SOLUTION KEY: FORM-FACTOR EXPANSION AND SUSCEPTIBILITY AMPLITUDES OF THE SQUARE-LATTICE ISING MODEL

QUESTION
Find the spin form factors of the Ising model in the scaling limit. From their leading terms derive the ratio C₊/C₋ of the susceptibility amplitudes above and below the critical temperature, bound the effect of the remaining terms, and evaluate the staggered susceptibility of a model antiferromagnet.

PREMISES AND CONVENTIONS

Spins σ = ±1 sit on an infinite isotropic square lattice in zero field, with energy −J Σ σσ' over nearest neighbours, J > 0. Lengths are in lattice spacings. Write β = 1/(k_B T), K = βJ and t = (T − Tc)/Tc, where sinh 2Kc = 1. Define

k = sinh² 2βJ for T > Tc,   k = 1/sinh² 2βJ for T < Tc,   ε = 1 − k.

Thus 0 < k < 1 on both sides. Two temperatures with the same k are dual to each other. M denotes the spontaneous magnetisation at the low-temperature member of the pair. Below Tc the state with positive magnetisation is used. The susceptibility per spin is defined by

k_B T χ = Σ_r [⟨σ₀σ_r⟩ − ⟨σ⟩²],   k_B T χ → C± |t|^(−7/4) as t → 0±.

The derivation uses five premises.

P1. In the scaling limit (ε → 0 with εr fixed) correlations are rotation invariant, and the states are those of free Majorana fermions. Their mass m is the same at dual temperatures. A particle of rapidity θ has energy m cosh θ and momentum m sinh θ. One-particle states obey ⟨θ|θ'⟩ = 2πδ(θ − θ').

P2. The form factors F_n(θ₁,…,θ_n) = ⟨0|σ(0)|θ₁,…,θ_n⟩ have odd n above Tc, where σ is odd under the unbroken spin flip. They have even n below Tc, where the particles are domain walls. With λ = +1 above and λ = −1 below Tc they satisfy:
(i) exchange of two neighbouring rapidities changes the sign of F_n;
(ii) F_n(θ₁ + 2πi, θ₂,…,θ_n) = λ F_n(θ₂,…,θ_n, θ₁);
(iii) as δ → 0, δ F_(n+2)(θ + δ + iπ, θ, θ₁,…,θ_n) → i [1 − λ(−1)^n] F_n(θ₁,…,θ_n);
(iv) F_n is meromorphic, its poles are at most simple and lie at θ_i − θ_j = iπ modulo 2πi, and it stays bounded when the real part of one rapidity tends to ±∞.

P3. The diagonal correlation D_N = ⟨σ(0,0)σ(N,N)⟩ is the N × N Toeplitz determinant of the symbol

A(φ) = [(s − e^(−iφ))/(s − e^(iφ))]^(1/2),   s = sinh² 2βJ,

with the root that equals +1 at φ = π. The matrix element in row i and column j is the Fourier coefficient of e^(i(i−j)φ), where the i and j in i − j are indexes.

P4. The scaling limit may be taken separately in each term of the expansion of D_N in powers of the decaying exponential k^N.

P5. The leading singular part of k_B T χ follows when the lattice sum is replaced by the integral of the scaling correlation function over the plane.

PART (a). THE RAPIDITY DEPENDENCE

Both cases of P2 have λ = (−1)^(n−1). Moving θ₁ from the last place back to the first in (ii) takes n − 1 exchanges, so

F_n(θ₁ + 2πi, θ₂,…) = λ(−1)^(n−1) F_n(θ₁, θ₂,…) = F_n(θ₁, θ₂,…).

F_n is therefore 2πi-periodic in θ₁, and by (i) in each rapidity. Set

P_n = ∏_(i<j) tanh((θ_i − θ_j)/2),   Q_n = F_n/P_n,   P₀ = P₁ = 1.

P_n is antisymmetric and 2πi-periodic as well, so Q_n is symmetric and periodic. Keep θ₂,…,θ_n fixed at generic values and regard Q_n as a function of z = exp θ₁.

The zeros of P_n at θ₁ = θ_j are simple, and F_n vanishes there by antisymmetry. The poles of F_n at θ₁ − θ_j = iπ are at most simple, and P_n has simple poles at the same places. Hence Q_n has no singularity at finite non-zero z. As z → 0 or z → ∞ each tanh factor containing θ₁ tends to ±1, so Q_n is bounded there by (iv). The singularity at z = 0 is removable, and Liouville's theorem makes Q_n independent of z. By symmetry it is independent of every rapidity:

F_n = H_n ∏_(i<j) tanh((θ_i − θ_j)/2).

The constants H_n follow from (iii). Put the rapidities θ + δ + iπ, θ, θ₁,…,θ_n into F_(n+2). The first pair gives

tanh((δ + iπ)/2) = coth(δ/2) = 2/δ + O(δ).

For each other rapidity θ_j the two factors multiply to

coth((θ + δ − θ_j)/2) tanh((θ − θ_j)/2) → 1.

The left side of (iii) therefore tends to 2H_(n+2)P_n. On the right, λ(−1)^n = −1, which gives 2iH_nP_n. So

H_(n+2) = i H_n.

Below Tc, H₀ = ⟨σ⟩ = M and |H_n| = M for every even n. Above Tc, |H_n| = |H₁| for every odd n. It remains to find H₁.

PART (b). THE NORMALISATION ABOVE Tc

Write z = e^(iφ), let f_n be the coefficient of zⁿ in f(z), and define

b = b₊b₋,   b₊ = (1 − kz)^(1/2),   b₋ = (1 − k/z)^(−1/2).

Both roots equal 1 at k = 0. Let T_L(b) be the L × L matrix with elements b_(i−j).

Below Tc, s = 1/k and the symbol is A = b(1/z). It is smooth, has no zero and no winding, and its logarithm has zero mean. The coefficients of ln b at zⁿ and z^(−n) are −kⁿ/(2n) and +kⁿ/(2n). Szegő's strong limit theorem then gives

M² = lim D_N = exp[−Σ_(n≥1) k^(2n)/(4n)] = (1 − k²)^(1/4).

Above Tc, s = k. Taking −e^(−iφ) out of the numerator and −e^(iφ) out of the denominator gives A² = z^(−2)b². The condition A = 1 at φ = π selects A = −b/z. The elements of the determinant are thus −b_(i−j+1), and

D_N = (−1)^N det[b_(i−j+1)].

This last determinant is the minor of T_(N+1)(b) left after the first row and the last column are deleted. Number rows and columns from 0 to N and let x solve T_(N+1)(b) x = e₀, where e₀ = (1,0,…,0). Cramer's rule gives x_N as (−1)^N times that minor over det T_(N+1)(b). Therefore

D_N = x_N det T_(N+1)(b).

The determinant tends to M² by Szegő's theorem, with a relative correction of order k^(2N) up to powers of N. To find x_N, let x(z) = Σ x_j z^j with j = 0,…,N. The linear equations say

b x(z) = 1 + U + V,

where U has negative powers and V has powers above N. The finite-section theorem, which applies to this smooth non-zero symbol without winding, keeps x and hence U bounded as N grows at fixed k.

Divide by b₊:

b₋x(z) = (1 + U)/b₊ + V/b₊.

The left side has no powers above N, so V/b₊ cancels the powers above N in (1 + U)/b₊. These are of order k^N, and so is V.

Next divide by b₋:

b₊x(z) = (1 + U)/b₋ + V/b₋.

The left side has no negative powers. Those of V/b₋ need coefficients of 1/b₋ beyond order N, hence they are of order k^(2N). Since (1 + U)/b₋ has constant term 1 and no positive powers, 1 + U = b₋ up to order k^(2N).

Finally take the coefficient of z^N in the equation divided by b₊. On the left it is x_N, because b₋ has constant term 1 and no positive powers. V/b₊ does not contribute. Hence

x_N = (b₋/b₊)_N + O(k^(3N)),

again up to powers of N. The part of D_N that decays as k^N is therefore

D_N^(1) = M² (1/2π) ∫_(−π)^(π) dφ e^(−iNφ)/|1 − k e^(iφ)|.

For the scaling limit use |1 − k e^(iφ)|² = ε² + 4k sin²(φ/2), and set φ = εu and y = εN. As ε → 0 at fixed y, the rapidly oscillating part away from φ = 0 vanishes, and

D_N^(1) → M² (1/π) ∫₀^∞ du cos(yu)/(1 + u²)^(1/2) = M² K₀(y)/π,

where K₀ is the modified Bessel function.

The one-particle term of the spectral sum must agree with this. By rotation invariance the separation r can be laid along imaginary time, so that term is

|H₁|² ∫ dθ/(2π) exp(−mr cosh θ) = |H₁|² K₀(mr)/π.

On the diagonal r = N√2. The next spectral term has three particles and decays as exp(−3mr), matching the order k^(3N) of the lattice remainder. Comparison of the slowest-decaying terms gives

|H₁| = M,   m = ε/√2.

Together with part (a), this establishes

|F_n| = M ∏_(i<j) |tanh((θ_i − θ_j)/2)|,

with odd n above Tc and even n below.

PART (c). EXPANSION OF THE SUSCEPTIBILITY

Insert a complete set of states between the two spins. The factor 1/n! removes the multiple counting of rapidity orderings:

⟨σ₀σ_r⟩ = M² Σ_n (1/n!) ∫ ∏_j dθ_j/(2π) P_n² exp(−mr Σ_j cosh θ_j).

Below Tc the term n = 0 equals M² and is cancelled by the subtraction of ⟨σ⟩². For E > 0,

∫ d²r exp(−Er) = 2π ∫₀^∞ r exp(−Er) dr = 2π/E².

With P5 this gives k_B T χ = (M²/m²) Σ_n S_n, where

S_n = (1/n!) ∫ ∏_j dθ_j/(2π) · 2πP_n²/(Σ_j cosh θ_j)².

The sum runs over n = 1, 3, 5,… above Tc and over n = 2, 4, 6,… below. Every S_n is positive.

One particle:

S₁ = ∫ dθ/cosh²θ = 2.

Two particles: put θ₁ = B + u/2 and θ₂ = B − u/2. The Jacobian is 1, and cosh θ₁ + cosh θ₂ = 2 cosh B cosh(u/2). Hence

S₂ = (1/2)(1/4π²) · 2π · (1/4) ∫ dB/cosh²B ∫ du tanh²(u/2)/cosh²(u/2).

The first integral is 2. With w = tanh(u/2) and du/cosh²(u/2) = 2dw, the second is 2∫w²dw from −1 to 1, which is 4/3. Therefore

S₂ = (1/16π) · 2 · (4/3) = 1/(6π).

The integration over the plane turns each spectral term into S_n; plotted against mr is its integrand, 2πmr times the n-particle term of ⟨σ₀σ_r⟩/M², for n = 1 and n = 2. The areas under the complete curves are S₁ and S₂. The two-particle curve lies below the one-particle curve throughout the plotted range and peaks at a shorter distance.

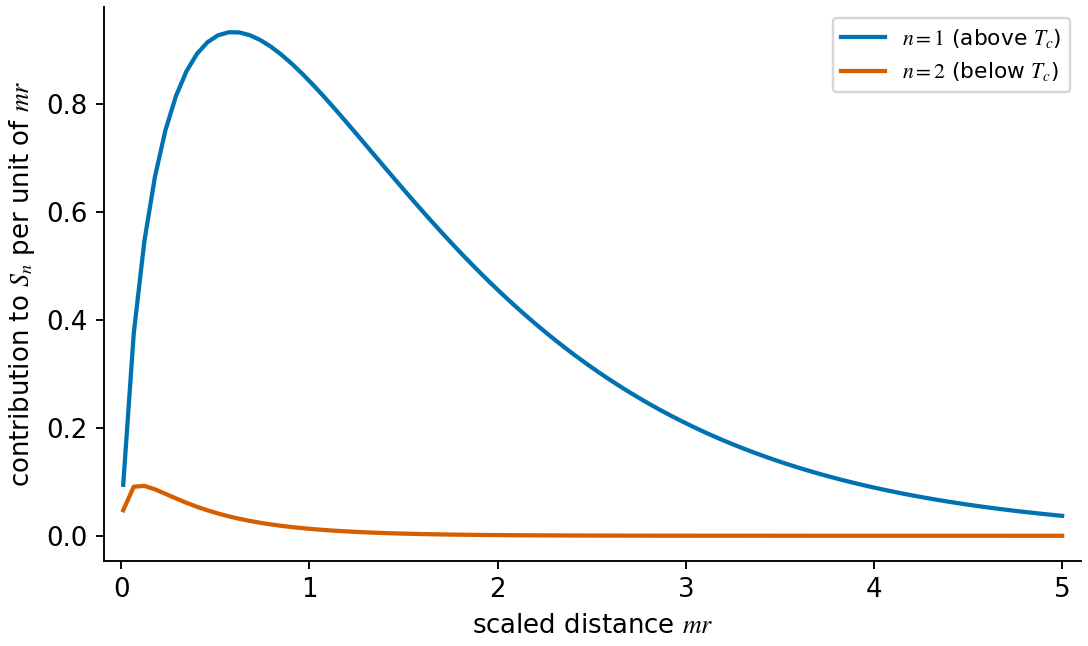

PART (d). AMPLITUDES AND THEIR RATIO

Near Tc, K = Kc/(1 + t) ≈ Kc(1 − t). Since sinh 2Kc = 1 and cosh 2Kc = √2, the derivative of sinh² 2βJ with respect to K = βJ, taken at Kc, is

4 sinh 2Kc cosh 2Kc = 4√2.

Above Tc this gives ε = 4√2 Kc t to first order. Below Tc the reciprocal in the definition of k reverses the slope, so on both sides

ε = 4√2 Kc |t|,   m = 4Kc |t|,   Kc = (1/2) ln(1 + √2).

As ε → 0, M² → (2ε)^(1/4) and m² = ε²/2, so

M²/m² → 2^(5/4) ε^(−7/4) = 2^(5/4) (4√2 Kc)^(−7/4) |t|^(−7/4).

This confirms the exponent. The same prefactor stands on both sides at equal |t|. Retaining the first non-vanishing term on each side gives

C₊ = 2^(9/4) (4√2 Kc)^(−7/4) = 0.96180,
C₋ = [2^(5/4)/(6π)] (4√2 Kc)^(−7/4) = 0.025512,

C₊/C₋ = S₁/S₂ = 2 · 6π = 12π = 37.699.

PART (e). BOUNDS ON THE COMPLETE SERIES

Since P_n² ≤ 1, replacing it by 1 gives an upper bound on each S_n. The rapidity integrals then factorise. With x = mr,

S_n ≤ (1/n!) 2π ∫₀^∞ x [K₀(x)/π]ⁿ dx.

Use the bound for n ≥ 3 and the evaluated S₁ and S₂. All terms are positive, so sum and integral may be exchanged:

2 ≤ Σ_odd S_n ≤ B₊,   B₊ = 2π ∫₀^∞ x sinh[K₀(x)/π] dx,

1/(6π) ≤ Σ_even S_n ≤ B₋,

B₋ = 1/(6π) + 2π ∫₀^∞ x (cosh[K₀(x)/π] − 1 − K₀(x)²/(2π²)) dx.

Since ∫₀^∞ x K₀(x)² dx = 1/2 and cosh z − 1 = 2 sinh²(z/2), the second bound becomes

B₋ = 4π ∫₀^∞ x sinh²[K₀(x)/(2π)] dx − 1/(3π).

In B₊ the n = 1 part of the integral is 2, in agreement with S₁. Numerically B₊ = 2.0202 and B₋ = 0.05595. The ratio of the completely summed amplitudes is at least 2/B₋ and at most 6πB₊:

35.75 ≤ (C₊/C₋)_complete ≤ 38.08.

The leading-term value 12π lies inside this interval.

PART (f). STAGGERED SUSCEPTIBILITY: NUMERICAL ILLUSTRATION

As the model antiferromagnet, take one square layer of Ising spins τ = ±1 with antiferromagnetic nearest-neighbour energy +J Σ ττ'. The coupling J = 4 meV is assumed. The results below belong to this model.

Let η_r = +1 on one sublattice and −1 on the other, and set σ_r = η_rτ_r. Nearest neighbours have opposite η, so +Jττ' = −Jσσ'. A staggered field h, measured as an energy, adds −h Σ η_rτ_r = −h Σ σ_r. The staggered susceptibility χ_s = ∂⟨η_rτ_r⟩/∂h at h = 0 is therefore the χ of the ferromagnet treated above, and its amplitudes apply.

The critical temperature of the model is

Tc = J/(k_B Kc) = 105.3 K.

Take |t| = 0.01 on each side, and apply the leading scaling law at this distance from Tc. The temperatures are T₊ = 106.4 K and T₋ = 104.3 K. The inverse mass is

1/m = 1/(4Kc|t|) = 56.7 lattice spacings.

The leading terms of the form-factor expansion give

above Tc: k_B T₊ χ_s = C₊|t|^(−7/4) = 3041,   χ_s = 332 per meV;

below Tc: k_B T₋ χ_s = C₋|t|^(−7/4) = 80.68,   χ_s = 8.98 per meV.

The ratio of the two values of k_B T χ_s is 12π = 37.70. The ratio of the susceptibilities themselves contains the factor T₋/T₊ and equals 36.95.

Final result: C₊/C₋ = 12π from the one-particle term above Tc and the two-particle term below Tc.